\section*{Ion dose to completion of a self-limited removal step}

A germanium surface carries one layer that has been modified by chlorine. The chlorine supply is shut off, and $\mathrm{Ne}^+$ ions of one fixed energy then remove the modified layer. How many ions per area must arrive before a chosen fraction $r$ of the layer remains? This guide derives the answer
\begin{equation}
D_r=\frac{N}{Y_0}\,\ln\frac{1}{r},\qquad 0<r\le 1 ,
\label{goal}
\end{equation}
from premises about single ion impacts. At each \emph{Predict}, cover the lines below it and write down your own next step before reading on.

\subsection*{1. What is counted}

A \emph{site} is one removable unit of the modified layer: a germanium atom of that layer together with the chlorine assigned to it. A site is removed when this unit leaves the surface as a whole. The symbols are as follows.
\begin{itemize}
\item $N$ is the number of modified sites per area before the first ion arrives.
\item $D$ is the ion fluence, the number of ions that have arrived per area. The word dose means the same quantity here.
\item $n(D)$ is the expected number of modified sites per area that remain at fluence $D$.
\item $\theta=n/N$ is the remaining coverage, so $\theta(0)=1$.
\item $Y$ is the yield, the expected number of modified sites removed per arriving ion. Its value at $\theta=1$ is $Y_0>0$.
\end{itemize}

\paragraph{Predict.} Which combination of $N$ and $Y_0$ has the dimension of a fluence?

\medskip
$N$ is in sites per area and $Y_0$ in sites per ion. Their quotient $N/Y_0$ is in ions per area, so it can set the scale of the dose. The counting unit must be the same in both. Suppose a yield is stated in chlorine atoms per ion, and each site takes $c$ chlorine atoms with it. That yield must be divided by $c$ before it is used as $Y_0$.

\subsection*{2. The premises}

\begin{enumerate}
\item No chlorine arrives during the ion step, and no modified site is created.
\item Modified sites leave through ion impact alone. The germanium exposed beneath them is not removed.
\item Consider a patch of the surface. Each ion that arrives on it removes any given modified site that is still present with the same probability $q$. This probability depends neither on the state of the other sites nor on the number of earlier ions.
\item The fluence is uniform over the surface. This premise is relaxed in Section 8.
\end{enumerate}

Premises 1 and 2 make the step self-limited: the number of sites removed per area cannot exceed $N$. Premise 3 will determine how the yield falls as the layer is used up.

\subsection*{3. From a probability to a yield}

Let the patch have area $A$ and initially hold $M=NA$ modified sites. Assign to each site a variable that equals 1 if the next ion removes it and 0 if not. The number of sites removed by the ion is the sum of these variables.

\paragraph{Predict.} What is the expected sum when all $M$ sites are present, and what is it when $m$ are left?

\medskip
Each present site contributes the expectation $q$, and each absent site contributes zero. At full coverage the expected sum is $Mq$, which is by definition $Y_0$. Hence
\begin{equation}
q=\frac{Y_0}{M}.
\label{q}
\end{equation}
With $m$ sites left, the expected sum is
\begin{equation}
mq=Y_0\,\frac{m}{M}.
\label{cond}
\end{equation}

The expectation of a sum is the sum of the expectations even when the terms are correlated. One ion may therefore remove two neighbouring sites together, and $Y_0$ may exceed 1. The patch must hold enough sites to give $q<1$, which equation (\ref{q}) permits for any fixed $Y_0$.

The number $m$ is itself random, because it depends on what the earlier ions did. Average equation (\ref{cond}) over all these histories. The right-hand side is linear in $m$, so $m$ is replaced by its expected value, $M\theta$:
\begin{equation}
Y(\theta)=Y_0\,\theta .
\label{yield}
\end{equation}
The yield is proportional to the remaining coverage.

\paragraph{Predict.} Would the same averaging work if the expected removal were proportional to $m^2$?

\medskip
It would not give an equation in $\theta$ alone. The mean of $m^2$ equals the square of the mean plus the variance of $m$, so the variance would enter as a second unknown. Linearity is what closes the description here.

\subsection*{4. Count ion by ion}

Let $\theta_k$ be the expected remaining coverage after $k$ ions have arrived on the patch. By equation (\ref{yield}), the next ion removes $Y_0\theta_k$ sites in expectation. Dividing by $M$ turns this number into a change of coverage:
\begin{equation}
\theta_{k+1}=\theta_k-\frac{Y_0}{M}\theta_k=(1-q)\,\theta_k .
\label{step}
\end{equation}

\paragraph{Predict.} Start from $\theta_0=1$ and write $\theta_k$.

\medskip
Each ion multiplies the expected coverage by the same factor, so
\begin{equation}
\theta_k=(1-q)^k .
\label{power}
\end{equation}
This agrees with the history of a single site: to remain after $k$ ions, it must survive $k$ impacts, each with probability $1-q$.

The patch was an aid to counting, and its size should now drop out. Let $A$ grow without bound while $k/A$ tends to $D$ and $M/A$ tends to $N$. Then $q=Y_0/M$ tends to zero, while the product
\begin{equation}
kq=Y_0\frac{k}{M}\longrightarrow\frac{Y_0D}{N}
\label{product}
\end{equation}
stays finite.

\paragraph{Predict.} The factor $1-q$ tends to 1 and the exponent $k$ grows for any $D>0$. Which function of $kq$ survives?

\medskip
Take the logarithm, $\ln\theta_k=k\ln(1-q)$, and write
\begin{equation}
-\ln(1-q)=\int_0^q\frac{du}{1-u}.
\end{equation}
On the interval of integration the integrand lies between $1$ and $1/(1-q)$. The integral therefore lies between $q$ and $q/(1-q)$. Multiplication by $k$ gives
\begin{equation}
kq\;\le\;-\ln\theta_k\;\le\;\frac{kq}{1-q}.
\label{squeeze}
\end{equation}
Both bounds tend to $Y_0D/N$, and so does the quantity between them. Hence
\begin{equation}
\theta(D)=\exp\!\left(-\frac{Y_0D}{N}\right).
\label{theta}
\end{equation}

\subsection*{5. The same law from a balance per area}

A second route treats the fluence as continuous from the start. Between $D$ and $D+\Delta D$, the expected loss of sites per area is the yield integrated over the ions that arrive:
\begin{equation}
n(D)-n(D+\Delta D)=\int_D^{D+\Delta D}Y_0\,\theta(D')\,dD' .
\end{equation}

\paragraph{Predict.} Divide by $\Delta D$ and let it tend to zero. Which sign does the derivative of $\theta$ carry?

\medskip
The coverage falls, so the sign is negative. With $n=N\theta$,
\begin{equation}
\frac{d\theta}{dD}=-\frac{Y_0}{N}\,\theta .
\label{ode}
\end{equation}
To solve this without guessing, differentiate the product $\theta\,e^{Y_0D/N}$:
\begin{equation}
\frac{d}{dD}\left(\theta\,e^{Y_0D/N}\right)
=\left(\frac{d\theta}{dD}+\frac{Y_0}{N}\theta\right)e^{Y_0D/N}=0 .
\end{equation}
The product is constant. At $D=0$ it equals 1, so it equals 1 at every fluence, and equation (\ref{theta}) follows again.

\subsection*{6. Solve for the dose}

Choose the fraction $r$ that may remain, and call the required fluence $D_r$. Setting $\theta(D_r)=r$ in equation (\ref{theta}) gives
\begin{equation}
r=\exp\!\left(-\frac{Y_0D_r}{N}\right).
\end{equation}

\paragraph{Predict.} Take the logarithm and isolate $D_r$. Check that your result is not negative.

\medskip
The logarithm gives $\ln r=-Y_0D_r/N$. Since $-\ln r=\ln(1/r)$,
\begin{equation}
D_r=\frac{N}{Y_0}\,\ln\frac{1}{r}.
\label{dose}
\end{equation}
For $0<r\le1$ the logarithm is not negative, and $r=1$ gives zero dose, as it must. The coverage falls strictly with $D$, so each $r$ in this range belongs to one fluence.

Equation (\ref{ode}) shows where the logarithm comes from. Solved for the fluence element, it reads $dD=-(N/Y_0)\,d\theta/\theta$, so that
\begin{equation}
D_r=\frac{N}{Y_0}\int_r^1\frac{d\theta}{\theta}.
\label{integral}
\end{equation}
The factor $1/\theta$ is the price of a diminishing target: at coverage $\theta$, the removal of a site takes $1/\theta$ times as many ions as at full coverage.

\subsection*{7. What completion means}

\paragraph{Predict.} What dose removes the whole layer, $r=0$?

\medskip
As $r$ tends to zero, $\ln(1/r)$ grows without bound. No finite fluence brings the expected coverage to zero. Completion must therefore be defined by a chosen remainder $r>0$, and a dose to completion has a meaning once $r$ is stated.

Suppose that the yield stayed at $Y_0$ until the last site had gone. The layer would then be cleared at the fluence $N/Y_0$. With the yield of equation (\ref{yield}), the coverage at that fluence is $e^{-1}$. The scale $N/Y_0$ also has a statistical meaning. The fraction of sites that survive to fluence $D$ is $\theta(D)$, so the mean fluence that a site survives is
\begin{equation}
\int_0^\infty\theta(D)\,dD=\frac{N}{Y_0}.
\label{mean}
\end{equation}

\paragraph{Predict.} A first exposure leaves the fraction $r_1$. A second exposure leaves the fraction $r_2$ of what it found. How do the remainders and the doses combine?

\medskip
The remainders multiply, and the doses add:
\begin{equation}
D_{r_1r_2}=\frac{N}{Y_0}\left(\ln\frac1{r_1}+\ln\frac1{r_2}\right)=D_{r_1}+D_{r_2}.
\label{add}
\end{equation}
Each further halving of the remainder costs the same extra fluence, $(N/Y_0)\ln2$, whatever the remainder was before.

The yield averaged over the whole exposure is the number of sites removed per area divided by the fluence. For $0<r<1$,
\begin{equation}
\overline Y=\frac{N(1-r)}{D_r}=Y_0\,\frac{1-r}{\ln(1/r)} .
\label{avg}
\end{equation}

\paragraph{Predict.} Is $\overline Y$ larger or smaller than $Y_0$?

\medskip
It is smaller. In equation (\ref{integral}) the integrand exceeds 1 for $\theta<1$, so the integral $\ln(1/r)$ exceeds the length $1-r$ of its interval. If the ions arrive with kinetic energy $E$, the incident kinetic energy per removed site is $E/\overline Y$.

\subsection*{8. Uneven fluence}

Now relax premise 4. Let a region receive $f$ times the nominal fluence $D_r$, with $f>0$, and let the other premises hold within the region.

\paragraph{Predict.} Which fraction of the modified layer remains there?

\medskip
Replace $D$ by $fD_r$ in equation (\ref{theta}):
\begin{equation}
\theta=\exp\!\left(-f\ln\frac1r\right)=r^{\,f}.
\label{local}
\end{equation}
To reach the remainder $r$ in that region, the nominal fluence must be set to $D_r/f$. The same power law describes a misjudged yield: if the true yield at full coverage is $gY_0$, the dose calculated with $Y_0$ leaves $r^{\,g}$.

Let one half of the surface receive $(1+\delta)D_r$ and the other half $(1-\delta)D_r$, with $0<\delta<1$. The mean fluence is still $D_r$.

\paragraph{Predict.} Does the gain in one half cancel the loss in the other?

\medskip
Average the two remainders:
\begin{equation}
\overline\theta=\frac{r^{1+\delta}+r^{1-\delta}}{2}
=r\cosh\!\left(\delta\ln\frac1r\right).
\label{halves}
\end{equation}
The hyperbolic cosine exceeds 1 for a nonzero argument. For $r<1$ the mean remainder is therefore larger than $r$: the half with less fluence keeps more than the other half additionally loses.

\subsection*{9. From fluence to time}

If $\Gamma(t)$ is the ion flux, the fluence is its time integral. A varying flux changes when $D_r$ is reached, but not its value, because $Y_0$ does not depend on the flux under premise 3. Let the flux be constant, and let singly charged ions carry the whole current density $J$ to the surface. With the elementary charge $e$,
\begin{equation}
\Gamma=\frac{J}{e},\qquad t_r=\frac{D_r}{\Gamma}=\frac{eN}{JY_0}\ln\frac1r .
\label{time}
\end{equation}

\paragraph{Predict.} The current density is doubled at fixed ion energy. What happens to $D_r$ and to $t_r$?

\medskip
The dose $D_r$ is unchanged, and the time $t_r$ is halved.

\subsection*{10. Numerical illustration: chlorinated Ge under $\mathrm{Ne}^+$}

Consider a model of chlorinated germanium under $\mathrm{Ne}^+$ ions of 20 eV. The density of modified sites is assumed to be $N=$ 6 nm$^{-2}$, and the yield at full coverage is assumed to be $Y_0=$ 0.2 sites per ion at this energy. The exposure is to end when the fraction $r=$ 0.05 of the modified sites remains. The ion current density is $J=$ 0.5 A\,m$^{-2}$. The results below belong to this model.

\paragraph{Predict.} Calculate $N/Y_0$ first, then multiply by the logarithm.

\medskip
The fluence scale is $N/Y_0=$ 30 nm$^{-2}$, and the logarithm is $\ln(1/r)=$ 3.00. Equation (\ref{dose}) gives
\begin{center}
$D_r=$ 89.9 ions per nm$^2$.
\end{center}
The flux from equation (\ref{time}) is $\Gamma=$ 3.12 nm$^{-2}$\,s$^{-1}$, so the exposure takes $t_r=$ 28.8 s.

During this time, 5.70 sites per nm$^2$ are removed. The average yield from equation (\ref{avg}) is 0.0634 sites per ion, and the incident kinetic energy is $E/\overline Y=$ 315 eV per removed site.

How much more fluence does it take to reach the remainder $r$ because the yield falls with the coverage? The plot shows $\theta$ against $D$ for the yield $Y_0\theta$ and for a yield that stays at $Y_0$ until the last site has gone, both with $N=$ 6 nm$^{-2}$ and $Y_0=$ 0.2 sites per ion. The straight line reaches $r=$ 0.05 at 28.5 nm$^{-2}$, whereas the exponential flattens and reaches it only at $D_r=$ 89.9 nm$^{-2}$.

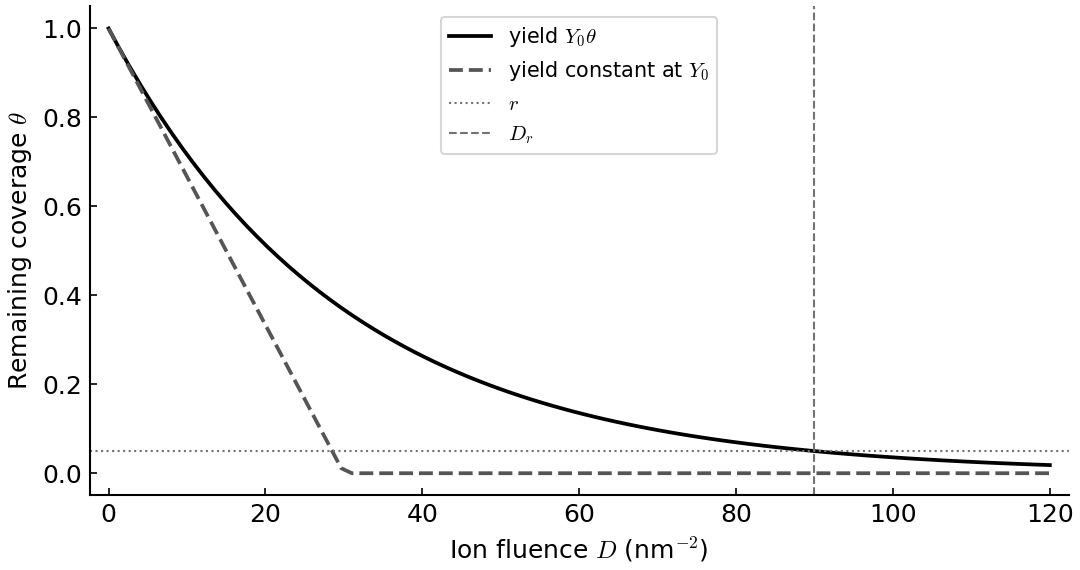

Finally, let the two halves of the surface receive fluences that differ from the nominal value by the fraction $\delta=$ 0.2, one above it and one below. The half with less fluence keeps the fraction 0.0910, the other half keeps 0.0275, and the mean is 0.0592. To bring the weaker half down to $r$, the exposure must last $t_r/(1-\delta)=$ 36.0 s.